Dear colleague,

Three pressure readings determine the gap, the tilt and the effective land width of your grooved pad under a 100 mm sapphire wafer. All values below are made for this exercise and rounded as data are.

\textbf{Model.} The wafer is rigid and does not rotate. The pad is rigid, its grooves are concentric with the platen, and it slides at speed $U$ along $x$. I treat the lands as straight strips along $x$, of width $w\ll R$ and unlimited length, where $R$ is the wafer radius. The slurry is Newtonian with viscosity $\mu$, and its inertia is left out. Pressures $p$ are relative to ambient, with $p=0$ in the grooves and at the wafer rim. The film thickness is $h=h_0+ax-Vt$, where $V$ is the closing speed, and readings refer to $t=0$. Volume conservation gives
\begin{equation}
\nabla\cdot(h^3\nabla p)=6\mu U\,\partial_x h+12\mu\,\partial_t h .
\end{equation}
To leading order in $|a|R/h_0$, this becomes
\begin{equation}
h_0^3\nabla^2p=S,\qquad S=6\mu Ua-12\mu V .
\end{equation}

\textbf{Venting law.} On a land, with $y$ measured across it from its centre line, and under the wafer on an ungrooved pad, the solutions are
\begin{equation}
p_{\rm land}=-\frac{S}{2h_0^3}\left(\frac{w^2}{4}-y^2\right),\qquad
p_{\rm disc}=-\frac{S}{4h_0^3}(R^2-r^2).
\end{equation}
Averaging over the land area and over the disc gives
\begin{equation}
\bar p_{\rm land}=-\frac{Sw^2}{12h_0^3},\qquad
\bar p_{\rm disc}=-\frac{SR^2}{8h_0^3},\qquad
\frac{\bar p_{\rm land}}{\bar p_{\rm disc}}=\frac{2w^2}{3R^2}.
\end{equation}
The ratio is the same for sliding and squeezing because $S$ cancels. For sliding alone, $|\bar p_{\rm land}|=\mu U|a|w^2/(2h_0^3)$.

\textbf{Data.} Take $\mu=0.001$ Pa\,s, $V=0.01$ mm/s in the squeeze runs and $U=1$ m/s in the sliding run, all without error. At the same $h_0$, the mean pressures are
\begin{itemize}
\item ungrooved pad, squeeze: $P_0=4620\pm90$ Pa;
\item grooved pad, squeeze: $P_q=5.1\pm0.2$ Pa;
\item grooved pad, sliding: $P_s=4.3\pm0.2$ Pa.
\end{itemize}
The squeeze runs have $U=0$ and the sliding run has $V=0$. Grooved-pad means are taken over land area. Errors are independent standard errors.

\textbf{Inversion.} The first reading fixes $h_0$, the ratio of the squeeze readings fixes $w$, and the ratio of the grooved-pad readings fixes $a$:
\begin{equation}
h_0=\left(\frac{3\mu VR^2}{2P_0}\right)^{1/3},\quad
w=R\sqrt{\frac{3P_q}{2P_0}},\quad
a=-\frac{2V}{U}\frac{P_s}{P_q}.
\end{equation}
Here $V$ is the squeeze-run speed and $U$ the sliding-run speed.

\textbf{Errors.} Let $u_0,u_q,u_s$ be the relative errors of $P_0,P_q,P_s$. Differentiating the logarithms of the three formulas and adding independent contributions in quadrature gives, to first order,
\begin{equation}
\frac{\sigma_h}{h_0}=\frac{u_0}{3},\quad
\frac{\sigma_w}{w}=\frac{\sqrt{u_0^2+u_q^2}}{2},\quad
\frac{\sigma_a}{|a|}=\sqrt{u_q^2+u_s^2}.
\end{equation}
The shared reading $P_q$ correlates $w$ with $|a|$:
\begin{equation}
\rho_{w|a|}=-\frac{u_q^2}{\sqrt{(u_0^2+u_q^2)(u_q^2+u_s^2)}}=-0.58.
\end{equation}

\textbf{Result.}
\begin{itemize}
\item Gap: $h_0=20.1\pm0.1$ micrometres.
\item Land width: $w=2.03\pm0.04$ mm.
\item Tilt: $a=-16.9\pm1.0$ micrometres per metre.
\end{itemize}
The negative tilt means that the film narrows along the pad's motion. The inferred ratios $|a|R/h_0=0.042$ and $w/R=0.041$ are both below $1/10$, consistent with the two small-ratio premises. An overread $P_q$ makes the lands seem too wide and the tilt too small in magnitude.

The plot below shows the pairs of $w$ and $|a|$ allowed by the sliding reading (curves) and the widths set by the grooved-pad squeeze reading (vertical lines), each at its measured value and one standard error to either side. Held fixed are $P_0=4620$ Pa, and with it $h_0=20.1$ micrometres, as well as $\mu=0.001$ Pa\,s and $U=1$ m/s. The middle curve and middle line cross at the inferred $w$ and $|a|$, and a larger $P_q$ moves the crossing down the curve, towards wider lands and a smaller tilt.

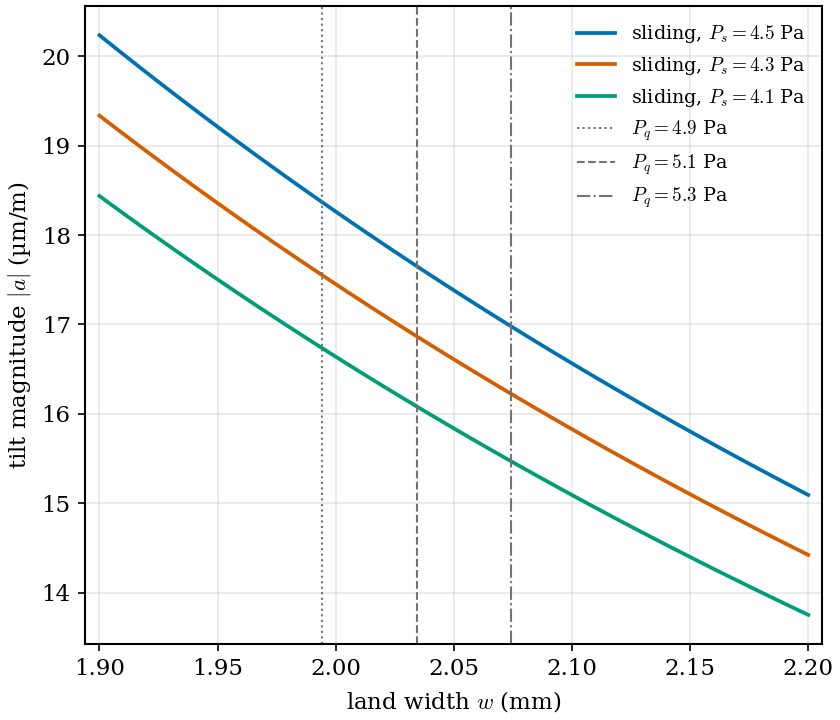

